# The g tensor of the low-spin d⁵ Kramers doublet

## Model and conventions

Five d electrons at an octahedral site are taken to occupy the three $t_{2g}$ orbitals. This low-spin configuration, $t_{2g}^5$, has six states, and the model is confined to them. Spin–orbit coupling and a tetragonal field split the six states into three Kramers doublets. We derive the g tensor of the lowest doublet twice, first from its wave functions and then from a secular equation.

The axes $x,y,z$ point toward the ligands, $z$ is the tetragonal axis, and angular momenta are in units of $\hbar$. Each real orbital is labelled by the axis missing from its name:

$$|x\rangle=d_{yz},\qquad |y\rangle=d_{zx},\qquad |z\rangle=d_{xy}.$$

The operator $L_z=-i(x\partial_y-y\partial_x)$ turns $yz$ into $-i\,zx$ and $zx$ into $i\,yz$. It turns $xy$ into $-i(x^2-y^2)$, which has no $t_{2g}$ component. With the cyclic counterparts of these relations, the projection $\boldsymbol\Lambda$ of $\mathbf L$ onto the three orbitals is

$$\langle a|\Lambda_c|b\rangle=i\,\epsilon_{abc}.\tag{1}$$

To allow for ligand admixture, the orbital angular momentum is written $k\boldsymbol\Lambda$, with an orbital reduction factor $0<k\le1$; pure d orbitals have $k=1$. The spin–orbit constant within the same orbitals is $\zeta>0$. Both $k$ and $\zeta$ are taken to be the same along all three axes, and the g factor of the electron spin is set to 2. The one-electron Hamiltonian is then

$$\hat h=V+\zeta\,\boldsymbol\Lambda\cdot\mathbf s+\mu_B\mathbf B\cdot(k\boldsymbol\Lambda+2\mathbf s),\qquad V=\sum_a v_a|a\rangle\langle a|.\tag{2}$$

The tetragonal field has $v_x=v_y=-\Delta$ and $v_z=0$, so a positive $\Delta$ puts $d_{xy}$ above the other two orbitals. The electron repulsion is taken to be spin independent and of cubic symmetry. Since the six states form the single term $^2T_{2g}$, Schur's lemma makes the repulsion a constant, which we drop.

To first order in the field, a doublet is described by a pseudospin $S=\tfrac12$ with

$$H_{\rm eff}=\mu_B\sum_{a,b}B_a\,g_{ab}\,S_b .$$

The signs of the $g_{ab}$ depend on how $\mathbf S$ is defined, and we fix them by symmetry. Let $R_a$ be the rotation by $\pi$ about axis $a$. On one electron it preserves the orbital $|a\rangle$, reverses the other two, and acts on the spin as $-i\sigma_a$, where $\sigma_a$ is a Pauli matrix. On five electrons $R_a^2=-1$ and $R_xR_y=R_z$, with cyclic permutations. These rotations commute with the zero-field Hamiltonian, so within a doublet the operators $iR_a$ obey the Pauli algebra. We define

$$S_a=\tfrac{i}{2}R_a .\tag{3}$$

A state with $S_a=+\tfrac12$ thus has $R_a=-i$. The Hamiltonian is invariant when $R_a$ is applied to both the electrons and the field, whereas a product $B_aS_b$ with $b\ne a$ changes sign. The g tensor is therefore diagonal, with principal values $g_x,g_y,g_z$.

## First derivation: wave functions of the hole

### From five electrons to one hole

Let $|F\rangle$ be the filled shell, and let $c_\mu$ remove an electron from the real spin orbital $\mu$. The six states $c_\mu|F\rangle$ span the configuration. For a one-electron operator $\hat O=\sum O_{\mu\nu}c_\mu^\dagger c_\nu$, the anticommutation rules give

$$\langle F|c_\mu^\dagger\,\hat O\,c_\nu|F\rangle=\delta_{\mu\nu}\operatorname{Tr}O-O_{\nu\mu}.$$

Apart from a constant, $O$ is replaced by $-O^{\mathsf T}$. The matrix $V$ is symmetric, and by Eq. (1) $\boldsymbol\Lambda$ is antisymmetric. A change of spin basis by $\sigma_y$ turns $\mathbf s^{\mathsf T}$ into $\sigma_y\mathbf s^{\mathsf T}\sigma_y=-\mathbf s$. In this basis the replacements are

$$V\to-V,\qquad \boldsymbol\Lambda\cdot\mathbf s\to-\boldsymbol\Lambda\cdot\mathbf s,\qquad \boldsymbol\Lambda\to\boldsymbol\Lambda,\qquad \mathbf s\to\mathbf s .$$

The ligand field and the spin–orbit coupling change sign for the hole, while the Zeeman term keeps its sign.

Now put $\mathbf l=-\boldsymbol\Lambda$. Its matrices $-i\epsilon_{abc}$ are those of an angular momentum $l=1$ in a Cartesian basis, and the eigenstates $|m\rangle$ of $l_z$ are $|0\rangle=|z\rangle$ and $|\pm1\rangle=\mp(|x\rangle\pm i|y\rangle)/\sqrt2$. The tetragonal field is $V=-\Delta\,l_z^2$. Dropping the constant $\operatorname{Tr}\hat h=-4\Delta$, we obtain the zero-field and Zeeman Hamiltonians of the hole:

$$H=\zeta\,\mathbf l\cdot\mathbf s+\Delta\,l_z^2,\qquad H_Z=\mu_B\mathbf B\cdot(2\mathbf s-k\,\mathbf l).\tag{4}$$

With $\mathbf j=\mathbf l+\mathbf s$, the twofold rotations of one electron are $R_a=\exp(-i\pi j_a)$. They have the same form for the hole, because $\mathbf j$ is traceless and unchanged by the replacements.

### The lowest doublet

Since $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$, the Hamiltonian $H$ conserves $j_z$. The states $|1,\uparrow\rangle$ and $|-1,\downarrow\rangle$, with $j_z=\pm\tfrac32$, are eigenstates of energy $E_{3/2}=\Delta+\zeta/2$. For $j_z=+\tfrac12$, in the basis $|0,\uparrow\rangle$, $|1,\downarrow\rangle$,

$$H=\begin{pmatrix}0&\zeta/\sqrt2\\ \zeta/\sqrt2&\Delta-\zeta/2\end{pmatrix}.$$

The same matrix holds for $j_z=-\tfrac12$ in the basis $|0,\downarrow\rangle$, $|-1,\uparrow\rangle$. It is real, so its lower eigenvector can be written

$$|+\rangle=\sin\theta\,|0,\uparrow\rangle-\cos\theta\,|1,\downarrow\rangle.\tag{5}$$

The expectation value of $H$ in this state is

$$E(\theta)=\frac{2\Delta-\zeta}{4}-\frac12\left[\left(\frac\zeta2-\Delta\right)\cos2\theta+\sqrt2\,\zeta\sin2\theta\right].$$

The bracket has the maximum value $W=\sqrt{(\Delta-\zeta/2)^2+2\zeta^2}$, reached at $\cos2\theta=(\zeta/2-\Delta)/W$ and $\sin2\theta=\sqrt2\,\zeta/W$. Hence

$$\boxed{\tan2\theta=\frac{2\sqrt2\,\zeta}{\zeta-2\Delta}},\qquad 0<\theta<\frac\pi2,\tag{6}$$

where the interval follows from $\sin2\theta>0$ and selects the branch. The two eigenvalues of the block are $E_0=(2\Delta-\zeta)/4-W/2$ and $E_0+W$. We have $W\ge\sqrt2\,\zeta$, and $W>\zeta/2-\Delta$ implies $E_{3/2}-E_0>\zeta$. The doublet at $E_0$ is therefore the lowest for every $\Delta$, and the gap above it is

$$\delta=\min(W,\;E_{3/2}-E_0)>\zeta.\tag{7}$$

The state $|+\rangle$ has $R_z=-i$ and hence $S_z=+\tfrac12$. Equation (3) fixes its partner, phase included, as $|-\rangle=2S_x|+\rangle=iR_x|+\rangle$. The orbital part of $R_x$ sends $|m\rangle$ to $-|-m\rangle$, and the spin part is $-i\sigma_x$, so

$$|-\rangle=-\sin\theta\,|0,\downarrow\rangle+\cos\theta\,|-1,\uparrow\rangle .$$

### Zeeman matrix elements

For $\mu_BB\ll\delta$ we apply first-order degenerate perturbation theory and equate the matrix of $H_Z$ in the doublet to $H_{\rm eff}$. The $z$ component conserves $j_z$ and is diagonal. From Eq. (5),

$$\langle+|2s_z|+\rangle=\sin^2\theta-\cos^2\theta,\qquad \langle+|l_z|+\rangle=\cos^2\theta,$$

and both signs are reversed in $|-\rangle$. With $g_\parallel=g_z=2\langle+|2s_z-kl_z|+\rangle$,

$$\boxed{g_\parallel=2\sin^2\theta-2(1+k)\cos^2\theta}.\tag{8}$$

The $x$ component changes $j_z$ by one unit and is off-diagonal. The spin operator connects the two components with $m=0$. The orbital operator connects components of equal spin, with $\langle0|l_x|-1\rangle=\langle1|l_x|0\rangle=1/\sqrt2$. Thus

$$\langle+|2s_x|-\rangle=-\sin^2\theta,\qquad \langle+|l_x|-\rangle=\sqrt2\sin\theta\cos\theta .$$

The lowering operators $s_-$ and $l_-$ have no element from $|-\rangle$ to $|+\rangle$. Each $y$ element is therefore $-i$ times the $x$ element, as it is for $\mathbf S$, and $g_y=g_x\equiv g_\perp$. From $g_\perp=2\langle+|2s_x-kl_x|-\rangle$,

$$\boxed{|g_\perp|=2\sin^2\theta+\sqrt2\,k\sin2\theta},\qquad g_\perp=-|g_\perp|.\tag{9}$$

## Second derivation: the secular equation in a field

This route works with the five electrons in the real orbitals. It keeps the field inside the Hamiltonian and obtains each principal g value as the slope of a root of the characteristic polynomial. The three energies $v_a$ remain arbitrary until the last step.

### Factorization by a twofold rotation

Take the field along $z$ and write $\beta=\mu_BB$. Then $R_z$ commutes with $\hat h$, and the six spin orbitals divide into two sets with $R_z=\pm i$. The set with $R_z=+i$ is spanned by $|x,\uparrow\rangle$, $|y,\uparrow\rangle$ and $|z,\downarrow\rangle$. Equations (1) and (2) give

$$\langle x,\uparrow|\hat h|y,\uparrow\rangle=i\left(\frac\zeta2+k\beta\right),\quad \langle x,\uparrow|\hat h|z,\downarrow\rangle=-\frac\zeta2,\quad \langle y,\uparrow|\hat h|z,\downarrow\rangle=\frac{i\zeta}2 .$$

In the rephased basis $|x,\uparrow\rangle$, $-i|y,\uparrow\rangle$, $-|z,\downarrow\rangle$ the block is real:

$$M(\beta)=\begin{pmatrix}v_x+\beta&\zeta/2+k\beta&\zeta/2\\ \zeta/2+k\beta&v_y+\beta&\zeta/2\\ \zeta/2&\zeta/2&v_z-\beta\end{pmatrix}.\tag{10}$$

Time reversal exchanges the two sets and reverses the field, so the block with $R_z=-i$ has the eigenvalues of $M(-\beta)$.

With the repulsion constant, the five-electron eigenstates are Slater determinants that omit one of the six eigenstates of $\hat h$. The energy of such a determinant is $\operatorname{Tr}\hat h$ minus the omitted eigenvalue, and the trace does not depend on the field. The lowest doublet results from omitting the highest level of either block. Let $\varepsilon(\beta)$ be the largest eigenvalue of $M(\beta)$. All off-diagonal elements of $M(0)$ are positive, so by the Perron–Frobenius theorem $\varepsilon(0)$ is a simple root. It follows that $\varepsilon(\beta)$ is differentiable at $\beta=0$.

The filled shell has $R_z=i^3(-i)^3=1$. Omitting an orbital with $R_z=+i$ leaves a state with $R_z=-i$, which by Eq. (3) has $S_z=+\tfrac12$. Its energy $\operatorname{Tr}\hat h-\varepsilon(\beta)$ must vary as $g_z\beta/2$, and therefore

$$g_z=-2\,\varepsilon'(0).$$

### Slope of the root

Put $p_a=\varepsilon-v_a$. The characteristic polynomial $P=\det[\varepsilon-M(\beta)]$ is

$$P=(p_x-\beta)(p_y-\beta)(p_z+\beta)-\frac{\zeta^2}{4}(p_x+p_y-2\beta)-\left(\frac\zeta2+k\beta\right)^2(p_z+\beta)-\frac{\zeta^2}{2}\left(\frac\zeta2+k\beta\right).$$

Collecting powers of the field gives $P=P_0+\beta N_z+O(\beta^2)$, with

$$P_0=p_xp_yp_z-\frac{\zeta^2}{4}(p_x+p_y+p_z)-\frac{\zeta^3}{4},$$

$$N_z=p_xp_y-p_z(p_x+p_y)+\frac{\zeta^2}{4}-k\zeta\left(p_z+\frac\zeta2\right).\tag{11}$$

Differentiating $P(\varepsilon(\beta),\beta)=0$ gives $\varepsilon'(0)=-N_z/D$, where $D=\partial P_0/\partial\varepsilon$. A threefold rotation about $[111]$ permutes the orbitals and the vector components cyclically and leaves $\boldsymbol\Lambda\cdot\mathbf s$ unchanged. The results for fields along $x$ and $y$ thus follow by cyclic permutation of the indices in Eq. (11), and

$$g_a=\frac{2N_a}{D},\qquad D=p_xp_y+p_yp_z+p_zp_x-\frac{3\zeta^2}{4},\tag{12}$$

with all quantities evaluated at the largest root of $P_0$.

### Tetragonal symmetry

Now set $p_x=p_y=p=\varepsilon+\Delta$ and $p_z=\varepsilon$. The zero-field polynomial factorizes:

$$P_0=\left(p+\frac\zeta2\right)\left[\varepsilon\left(p-\frac\zeta2\right)-\frac{\zeta^2}{2}\right].$$

The bracket is a quadratic in $\varepsilon$ whose roots have the product $-\zeta^2/2$, so one is positive and one negative. At the positive root $p-\zeta/2=\zeta^2/2\varepsilon>0$. The factor $q=p+\zeta/2$ is then positive as well, which places this root above the zero of $q$ and makes it the largest of the three. Parametrize it by a number $t>0$:

$$\varepsilon=\frac{\zeta}{\sqrt2\,t},\qquad p=\frac\zeta2+\frac{\zeta t}{\sqrt2},\qquad q=\zeta\left(1+\frac{t}{\sqrt2}\right).$$

The bracket vanishes identically, and the condition $p-\varepsilon=\Delta$ determines $t$:

$$\zeta-2\Delta=\sqrt2\,\zeta\,\frac{1-t^2}{t}.\tag{13}$$

Substitution in Eqs. (11) and (12) gives

$$D=q\left(p-\frac\zeta2+\varepsilon\right)=\frac{q\zeta}{\sqrt2\,t}\,(1+t^2),$$

$$N_z=p^2-2\varepsilon p+\frac{\zeta^2}{4}-k\zeta\left(\varepsilon+\frac\zeta2\right)=\frac{q\zeta}{\sqrt2\,t}\,(t^2-1-k),$$

$$N_x=N_y=-p^2+\frac{\zeta^2}{4}-k\zeta q=-\frac{q\zeta}{\sqrt2\,t}\,(t^2+\sqrt2\,kt).$$

The common factor cancels in the ratios, leaving

$$g_\parallel=\frac{2(t^2-1-k)}{1+t^2},\qquad g_\perp=-\frac{2t^2+2\sqrt2\,kt}{1+t^2}.\tag{14}$$

Finally write $t=\tan\theta$ with $0<\theta<\pi/2$. Because $(1-t^2)/t=2\cot2\theta$, Eq. (13) becomes Eq. (6). Because $t^2/(1+t^2)=\sin^2\theta$ and $2t/(1+t^2)=\sin2\theta$, Eq. (14) becomes Eqs. (8) and (9). The two routes agree in magnitude and in sign.

## The cubic limit and a model iridium centre

For a field at an angle $\alpha$ to $z$, the eigenvalues of $H_{\rm eff}$ are separated by $g(\alpha)\mu_BB$, with

$$g(\alpha)=\sqrt{g_\parallel^2\cos^2\alpha+g_\perp^2\sin^2\alpha}.$$

At $\Delta=0$, Eq. (6) gives $\sin^2\theta=\tfrac13$, $\cos^2\theta=\tfrac23$ and $\sin2\theta=2\sqrt2/3$. Equations (8) and (9) then coincide, and the tensor is isotropic:

$$g_\parallel=g_\perp=-\frac{2+4k}{3},\qquad \boxed{|g|=\frac{2+4k}{3}}.\tag{15}$$

For $k=1$ the magnitude is 2, of which the spin supplies $\tfrac23$ and the orbital moment $\tfrac43$.

A different choice of basis in the doublet rotates $\mathbf S$ by a proper rotation. Reversing the sign of $|-\rangle$, for example, reverses $g_x$ and $g_y$ together. The determinant $g_\parallel g_\perp^2$ is unchanged by any such rotation, so its negative sign in the cubic limit is independent of the convention (3).

Differentiating Eq. (6) gives $d\theta/d\Delta=2\sqrt2/(9\zeta)$ at $\Delta=0$. To first order in $\Delta/\zeta$, therefore,

$$g_\parallel=-\frac{2+4k}{3}+\frac{16(2+k)}{27}\frac\Delta\zeta,\qquad g_\perp=-\frac{2+4k}{3}-\frac{8(2+k)}{27}\frac\Delta\zeta .$$

To this order the mean $(g_\parallel+2g_\perp)/3$ keeps its cubic value and determines $k$, and the anisotropy then determines $\Delta/\zeta$. By Eqs. (13) and (14), $g_\parallel$ passes through zero at $t^2=1+k$, that is, at

$$\frac{\Delta}{\zeta}=\frac12+\frac{k}{\sqrt{2(1+k)}}.\tag{16}$$

As a model for Ir⁴⁺ ($5d^5$) on a platinum site of (NH₄)₂PtCl₆, take a low-spin ion in a chloride octahedron with the assumed parameters $\zeta$ = 400 meV and $k$ = 0.85. For a set of assumed ratios $\Delta/\zeta$, Eqs. (6)–(9) give the following values, which belong to the model.

| $\Delta/\zeta$ | $\theta$ (degrees) | $g_\parallel$ | $g_\perp$ | $\delta$ (meV) |
|---|---|---|---|---|
| −1 | 21.7 | -2.924 | -1.097 | 512 |
| −0.25 | 31.0 | -2.185 | -1.593 | 570 |
| 0 | 35.3 | -1.800 | -1.800 | 600 |
| 0.25 | 40.0 | -1.346 | -2.010 | 574 |
| 1 | 54.7 | 0.100 | -2.467 | 600 |

The sign change of $g_\parallel$ between the last two rows occurs at $\Delta/\zeta$ = 0.942, according to Eq. (16). The undistorted model has $|g|$ = 1.80. At a frequency $\nu$ = 9.5 GHz its resonance field is $B=2\pi\hbar\nu/(|g|\mu_B)$ = 377 mT in every direction. At this field $\mu_BB/\delta$ = 3.6 × 10⁻⁵, which satisfies the weak-field condition.

Equations (6), (8) and (9) give the g values between and beyond the rows of the table, and the figure compares them with the first-order expansions in $\Delta/\zeta$ at fixed $k$ = 0.85. The two principal values cross at the cubic value −1.80 and separate with opposite slopes, that of $g_\parallel$ being twice as large in magnitude. At larger distortions the full curves bend away from the straight lines; $g_\parallel$ changes sign at $\Delta/\zeta$ = 0.942, while $g_\perp$ stays negative.

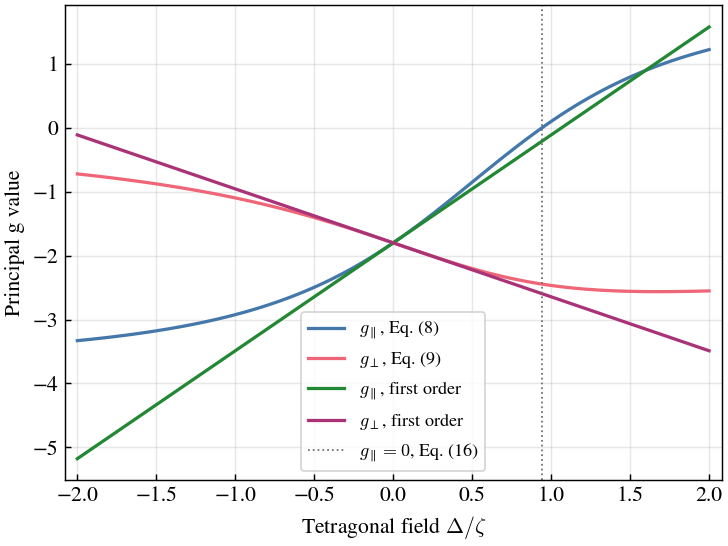

## What each route assumes

**Shared premises.** Both routes start from Eq. (2) and use the sign convention (3). Both confine the electrons to $t_{2g}^5$, omitting matrix elements to configurations with $e_g$ electrons, and both take the repulsion to be cubic and spin independent. The ligand field is static, $\zeta$ is positive, $k$ and $\zeta$ are isotropic, and the spin g factor is 2. Both keep the term linear in $B$, under the condition $\mu_BB\ll\delta$, which by Eq. (7) is met whenever $\mu_BB\ll\zeta$. Neither expands in $\Delta/\zeta$, so within the model Eqs. (6), (8) and (9) hold for every value of this ratio.

**The wave-function route.** The first route uses the particle–hole transformation to fix the relative signs in Eq. (4), and the identification of $-\boldsymbol\Lambda$ with an angular momentum $l=1$. It assumes axial symmetry from the outset: conservation of $j_z$ reduces the problem to a $2\times2$ matrix and the doublet to a single angle. The g values come from first-order degenerate perturbation theory, and the sign of $g_\perp$ comes from the phase of $|-\rangle$. Since this route yields the states, it also determines the matrix of any other one-electron operator within the doublet.

**The secular-equation route.** The second route uses the additivity of one-electron energies in a Slater determinant, time reversal, and a twofold axis along each of the three field directions. It requires the largest root to be simple, so that $D\ne0$, and this is guaranteed by $\zeta>0$. It needs neither eigenvectors nor an effective angular momentum. The signs come from the eigenvalues of $R_a$, and $\theta$ enters as a parameter of the root. Axial symmetry is imposed after Eq. (12), so that equation also gives the three principal g values in a rhombic field that is diagonal in $d_{yz}$, $d_{zx}$ and $d_{xy}$, with three different energies $v_x$, $v_y$ and $v_z$.